Ion heating and the sum rule for reaction orders

Student: You claim that the apparent orders of a steady etch rate add up to one. But ions heat the wafer, and heat speeds up the thermal reaction. How can the sum survive that?

Lecturer: It doesn't, unless the temperature is held. Let's find the line where it breaks. The order of the etch rate R in a parameter p is ∂ln R/∂ln p, with the other parameters fixed. Suppose each surface step runs at a rate p_j f_j(θ), where p_j is one incident flux or one thermal rate constant, and f_j depends on the coverages θ alone. A steady surface then obeys, for each coverage,

Σ_j ν_j p_j f_j(θ) = 0,

with fixed numbers ν_j. Multiply every flux and every rate constant by λ. The λ factors out, so the same θ still solves the balance. If the steady state is unique, the surface stays there, and R = Σ_j n_j p_j f_j(θ) becomes λR. For R > 0 and a smooth steady state, differentiating ln R with respect to ln λ gives a sum of orders equal to 1.

Student: Show me with silicon under F atoms and ions.

Lecturer: Take a model with one coverage θ, the fluorinated fraction of the surface. F atoms arrive with flux J_F and stick to the bare part with probability s. Each silicon atom leaves with four F atoms, either through ions (flux J_i, yield Y at full coverage) or as thermally formed SiF₄ (rate k per area at full coverage). Then

s J_F (1 − θ) = 4(Y J_i + k)θ
R = (Y J_i + k)θ

Solving for θ and differentiating gives the orders:

in J_F: 1 − θ
in J_i: θ Y J_i/(Y J_i + k)
in k: x = θ k/(Y J_i + k)

Student: They add to one, granted. But you varied J_i at fixed k. When I raise the ion flux, k rises too.

Lecturer: That is the assumption to drop: at given coverage, the thermal rate is no longer set by one parameter alone, because it also depends on J_i. Let each ion deposit its energy ε as heat, the one heat source we count. The heat flows to a chuck at T_c through a conductance G per area:

T = T_c + ΔT, ΔT = ε J_i/G
k = A exp(−E_a/(k_B T))

Keep s, Y, ε, G and T_c fixed. The adjustable parameters are now J_F, J_i and the prefactor A. Since ΔT is proportional to J_i,

∂ln k/∂ln J_i = E_a ΔT/(k_B T²) ≡ m.

By the chain rule the ion order gains m x. The order in J_F keeps its form, and the order in A is x. Hence

sum of orders = 1 + m x.

Student: Hotter silicon sheds fluorine faster, so the coverage drops. Doesn't that cancel the gain?

Lecturer: In part, and x already contains it. At frozen coverage, the order in k would be k/(Y J_i + k). The coverage response multiplies this by θ, which lies between 0 and 1. The gain shrinks but stays positive.

Student: And the first correction, if the heating is weak?

Lecturer: Expand m x in ΔT. The factor ΔT is already there, so to first order everything else is evaluated at T_c:

sum − 1 ≈ x(T_c) E_a ΔT/(k_B T_c²).

Student: Now a number. I suspect it's tiny.

Lecturer: Take T_c = 300 K, ε = 100 eV, J_i = 10¹⁶ cm⁻² s⁻¹, J_F = 2 × 10¹⁸ cm⁻² s⁻¹ and a wafer 0.7 mm thick. Assume a wafer–chuck contact conductance h = 100 W/(m² K), s = 0.1, Y = 2, E_a = 0.1 eV and A = 5 × 10¹⁷ cm⁻² s⁻¹. The contact and the wafer are in series, so 1/G = 1/h + d/κ, with d the thickness and κ = 130 W/(m K) for silicon (compiled value, Ioffe Institute, temperature not stated).

The surface warms by 16.0 K, of which the silicon accounts for 0.0086 K. At the warmed surface θ = 0.604, x = 0.235 and m = 0.186. The first correction is 0.0441; the full m x is 0.0438. So the orders in this model add up to 1.044. The ion order alone goes from 0.370 at held temperature to 0.413 with heating.

The full m x bends below the straight line of the first correction when the heating is strong, while at the marked warming of 16.0 K the two nearly coincide. Both are plotted against ΔT, which is varied through G alone; T_c = 300 K, J_i = 10¹⁶ cm⁻² s⁻¹, J_F = 2 × 10¹⁸ cm⁻² s⁻¹ and the values of ε, s, Y, E_a and A stay as above.

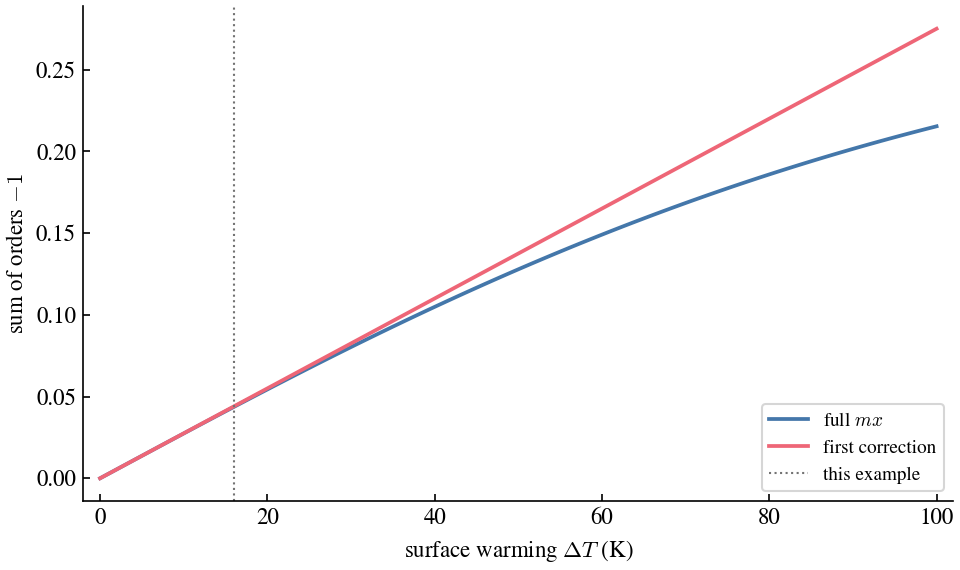

Student: A few percent, then. But isn't G a kind of rate constant for heat? Perhaps you just left a parameter out of the sum.

Lecturer: Test it. Multiply G by λ along with J_F, J_i and A. Then ε J_i/G is unchanged, T stays put, k scales as λ, and R scales as λ again. The order in G is −m x, because better cooling slows the thermal step. Include it and the sum returns to one. The excess m x is what you find when the fluxes and the prefactor are scaled but the cooling is not.